# Nernst heat theorem: tangency of ΔG and ΔH, and the transition temperature from thermal data

## Statement

Two phases α and β of the same composition are compared at one fixed pressure $p$. For any molar quantity $X$, $\Delta X = X_\beta - X_\alpha$, taken per mole of formula units at the same temperature $T$. The premises are:

- **P1.** Each phase, stable or metastable, stays in internal equilibrium for $0<T\le T_m$, so that its $H$, $S$, $G=H-TS$ and $C_p$ are defined there.
- **P2.** $\Delta C_p$ is continuous for $0<T\le T_m$, and $\Delta H$ has a finite limit $\Delta H_0$ as $T\to0$.
- **P3 (Nernst).** $\Delta S\to0$ as $T\to0$.

The following results hold.

**A. Tangency.** $\Delta G$ and $\Delta H$ start from the same value $\Delta H_0$, and both start with zero slope:

$$\lim_{T\to0}\frac{\Delta G-\Delta H_0}{T}=0,\qquad \lim_{T\to0}\frac{\Delta H-\Delta H_0}{T}=0. \tag{1}$$

**B. Gibbs energy from enthalpy.**

$$\Delta G(T)=\Delta H_0-T\int_0^T\frac{\Delta H(T')-\Delta H_0}{T'^2}\,dT'. \tag{2}$$

**C. Thermal data.** If the heat of transformation $\Delta H(T_1)$ is known at one temperature $T_1\le T_m$, then

$$\Delta H_0=\Delta H(T_1)-\int_0^{T_1}\Delta C_p\,dT'. \tag{3}$$

**D. Transition temperature.** Let $\Delta H_0>0$, let $\Delta S>0$ for $0<T\le T_m$, and let $\Delta G(T_m)<0$. Then $\Delta G$ has one zero $T_t$ between 0 and $T_m$. Phase α has the lower Gibbs energy below $T_t$, and phase β has it above. The zero is fixed by

$$\Delta H_0=T_t\int_0^{T_t}\frac{\Delta H(T')-\Delta H_0}{T'^2}\,dT'. \tag{4}$$

**E. Sensitivity.** With the heat capacities held fixed,

$$\frac{dT_t}{d\,\Delta H(T_1)}=\frac{1}{\Delta S(T_t)}=\frac{T_t}{\Delta H(T_t)}. \tag{5}$$

**F. Cubic law.** If $\Delta C_p=aT^3$ with constant $a$ over the whole range considered, then

$$\Delta H=\Delta H_0+\frac{aT^4}{4},\qquad \Delta G=\Delta H_0-\frac{aT^4}{12}. \tag{6}$$

For $a>0$ and $\Delta H_0>0$, and if the law holds beyond the zero of $\Delta G$, then $T_t=(12\,\Delta H_0/a)^{1/4}$ and $\Delta H(T_t)=4\,\Delta H_0$.

## Proofs

### Relations at constant pressure

For each phase, $dH/dT=C_p$ and $dS/dT=C_p/T$. Differentiating $G=H-TS$ gives $dG/dT=C_p-S-T(C_p/T)=-S$. Subtracting the relations for α from those for β gives

$$\frac{d\Delta H}{dT}=\Delta C_p,\qquad \frac{d\Delta S}{dT}=\frac{\Delta C_p}{T},\qquad \frac{d\Delta G}{dT}=-\Delta S. \tag{7}$$

### A. Tangency

In $\Delta G=\Delta H-T\Delta S$, the term $T\Delta S$ vanishes as $T\to0$ by P3. Hence $\Delta G\to\Delta H_0$, and setting $\Delta G(0)=\Delta H_0$ makes $\Delta G$ continuous at $T=0$.

The mean value theorem, applied to $\Delta G$ between 0 and $T$, supplies a temperature $\tau$ with $0<\tau<T$ and

$$\frac{\Delta G(T)-\Delta H_0}{T}=-\Delta S(\tau).$$

As $T\to0$, $\tau\to0$ as well, and the right side vanishes by P3. This is the first limit in (1). For the second, insert $\Delta H=\Delta G+T\Delta S$:

$$\frac{\Delta H-\Delta H_0}{T}=\frac{\Delta G-\Delta H_0}{T}+\Delta S\;\to\;0+0. \qquad\blacksquare$$

### B. Gibbs energy from enthalpy

By the quotient rule and (7),

$$\frac{d}{dT}\frac{\Delta G}{T}=-\frac{\Delta S}{T}-\frac{\Delta G}{T^2}=-\frac{T\Delta S+\Delta G}{T^2}=-\frac{\Delta H}{T^2}.$$

Since $d(\Delta H_0/T)/dT=-\Delta H_0/T^2$, subtraction gives

$$\frac{d}{dT}\,\frac{\Delta G-\Delta H_0}{T}=-\frac{\Delta H-\Delta H_0}{T^2}.$$

Integration from $\varepsilon>0$ to $T$ yields

$$\frac{\Delta G(T)-\Delta H_0}{T}-\frac{\Delta G(\varepsilon)-\Delta H_0}{\varepsilon}=-\int_\varepsilon^T\frac{\Delta H(T')-\Delta H_0}{T'^2}\,dT'.$$

As $\varepsilon\to0$, the second term on the left vanishes by (1). The left side therefore has a finite limit, so the integral converges. Multiplication by $T$ gives (2). $\blacksquare$

**Where P3 enters.** Suppose that $\Delta S\to s_0$ instead of zero. The mean value argument then gives an initial slope $-s_0$ for $\Delta G$, and (2) acquires the extra term $-s_0T$. The initial slope of $\Delta H$ becomes $-s_0+s_0=0$, as before. The extra term leaves $\Delta H=\Delta G-T\,d\Delta G/dT$ unchanged, because $-s_0T-T(-s_0)=0$. Enthalpies and heat capacities thus determine $\Delta G$ up to a term linear in $T$, and P3 sets that term to zero.

### C. Thermal data

When α converts to β at constant pressure, with the same initial and final temperature $T_1$ and with pressure–volume work alone, the heat absorbed equals the enthalpy change $\Delta H(T_1)$. Enthalpy is a function of state, so this holds for an irreversible conversion too, and the phases need not be in equilibrium with each other at $T_1$. Integrating $d\Delta H/dT=\Delta C_p$ from $\varepsilon$ to $T_1$ and letting $\varepsilon\to0$ gives (3), with convergence guaranteed by P2. $\blacksquare$

### D. Transition temperature

$\Delta G$ is continuous on $[0,T_m]$, starts at $\Delta H_0>0$ and ends below zero, so it has a zero. Its derivative $-\Delta S$ is negative for $0<T\le T_m$, so it decreases strictly and the zero is unique. $\Delta G$ is positive below $T_t$ and negative above, which gives the stated order of the phases. Setting $\Delta G(T_t)=0$ in (2) gives (4). The data needed are the heat capacities of both phases and one heat of transformation; no measurement of equilibrium between the phases enters. $\blacksquare$

### E. Sensitivity

By (3), $\Delta H(T')-\Delta H_0=\int_0^{T'}\Delta C_p\,dT''$ depends on the heat capacities alone. Equation (2) therefore has the form $\Delta G(T)=\Delta H(T_1)+k(T)$, where $k$ is fixed by the heat capacities and $dk/dT=-\Delta S$. Differentiating $\Delta H(T_1)+k(T_t)=0$ with respect to $\Delta H(T_1)$ gives

$$1-\Delta S(T_t)\,\frac{dT_t}{d\,\Delta H(T_1)}=0.$$

This is the first equality in (5). The second follows from $0=\Delta G(T_t)=\Delta H(T_t)-T_t\Delta S(T_t)$. $\blacksquare$

### F. Cubic law

Integrating $aT^3$ from 0 gives $\Delta H-\Delta H_0=aT^4/4$. Equation (2) then becomes

$$\Delta G=\Delta H_0-T\int_0^T\frac{aT'^2}{4}\,dT'=\Delta H_0-T\,\frac{aT^3}{12}=\Delta H_0-\frac{aT^4}{12}.$$

Its zero satisfies $aT_t^4=12\,\Delta H_0$. Substitution into $\Delta H$ gives $\Delta H(T_t)=\Delta H_0+3\,\Delta H_0=4\,\Delta H_0$. $\blacksquare$

## Numerical illustration: two polymorphs of a model gate oxide

The model oxide has three atoms per formula unit and two crystalline polymorphs, α and β. Each polymorph is assigned nine vibrational modes per formula unit with a single Einstein temperature $\theta$. Its heat capacity at the fixed pressure is taken to be

$$C_p=9R\left(\frac{\theta}{T}\right)^2\frac{e^{\theta/T}}{(e^{\theta/T}-1)^2},$$

where $R$ is the gas constant. The assumed parameters are $\theta_\alpha=$ 500 K, $\theta_\beta=$ 450 K and a heat of transformation $\Delta H(T_1)=$ 6.0 kJ/mol at $T_1=$ 300 K. Premise P3 is imposed on the model, and $T_m=$ 1000 K.

**Enthalpy.** The heat capacity is the temperature derivative of $9R\theta/(e^{\theta/T}-1)$, which vanishes as $T\to0$. Hence

$$\Delta H(T)=\Delta H_0+9R\left[\frac{\theta_\beta}{e^{\theta_\beta/T}-1}-\frac{\theta_\alpha}{e^{\theta_\alpha/T}-1}\right]. \tag{8}$$

Setting $T=T_1$ and solving for the constant gives $\Delta H_0=$ 5.041 kJ/mol.

**Gibbs energy.** With $u=\theta/T'$ and $du=-\theta\,dT'/T'^2$, each phase contributes to (2) the integral

$$\int_0^T\frac{\theta}{e^{\theta/T'}-1}\,\frac{dT'}{T'^2}=\int_{\theta/T}^\infty\frac{du}{e^u-1}=-\ln\left(1-e^{-\theta/T}\right).$$

The last step holds because $\ln(1-e^{-u})$ has the derivative $1/(e^u-1)$ and vanishes as $u\to\infty$. Therefore

$$\Delta G(T)=\Delta H_0-9RT\,\ln\frac{1-e^{-\theta_\alpha/T}}{1-e^{-\theta_\beta/T}}. \tag{9}$$

**Conditions of D.** With $y=\theta/(2T)$, the heat capacity equals $9R\,(y/\sinh y)^2$, which decreases as $y$ grows. Since $\theta_\beta<\theta_\alpha$, $\Delta C_p>0$ at every $T>0$. With P3 this gives $\Delta S=\int_0^T(\Delta C_p/T')\,dT'>0$. The value of $\Delta H_0$ is positive, and (9) gives $\Delta G(T_m)=$ -1.120 kJ/mol, which is negative. All conditions are met.

**Result.** The zero of (9) is

$$T_t=\text{the root of }\;\Delta H_0=9RT\,\ln\frac{1-e^{-\theta_\alpha/T}}{1-e^{-\theta_\beta/T}},$$

with the value $T_t=$ 854.8 K. Equations (8) and (9) give the following values.

| $T$ (K) | $\Delta H$ (kJ/mol) | $\Delta G$ (kJ/mol) |
|---|---|---|
| 0 | 5.041 | 5.041 |
| 100 | 5.165 | 5.008 |
| 300 | 6.000 | 4.072 |
| 600 | 6.428 | 1.937 |
| 854.8 | 6.568 | 0 |

At the transition, $\Delta S(T_t)=\Delta H(T_t)/T_t=$ 7.68 J/(mol K). By (5), a change of 0.1 kJ/mol in the heat of transformation shifts the model's transition temperature by 13.0 K to first order, upward if the heat is larger.

How do $\Delta H$ and $\Delta G$ part from their common value at $T\to0$, and where does $\Delta G$ reach zero? The plot shows (8) and (9) against temperature, with $\theta_\alpha=$ 500 K, $\theta_\beta=$ 450 K and $\Delta H(T_1)=$ 6.0 kJ/mol at $T_1=$ 300 K held fixed. Both curves start out flat at $\Delta H_0$; then $\Delta H$ rises while $\Delta G$ falls and crosses zero at $T_t=$ 854.8 K.

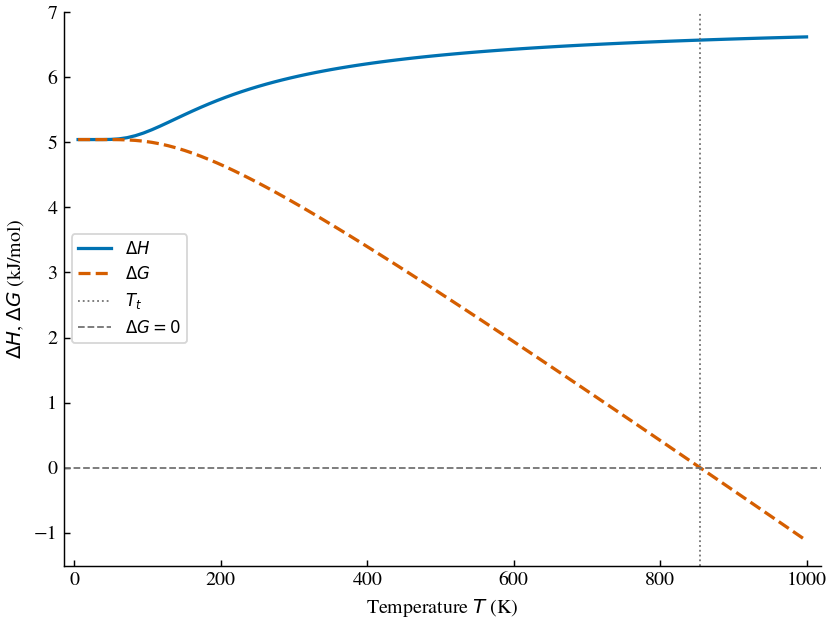

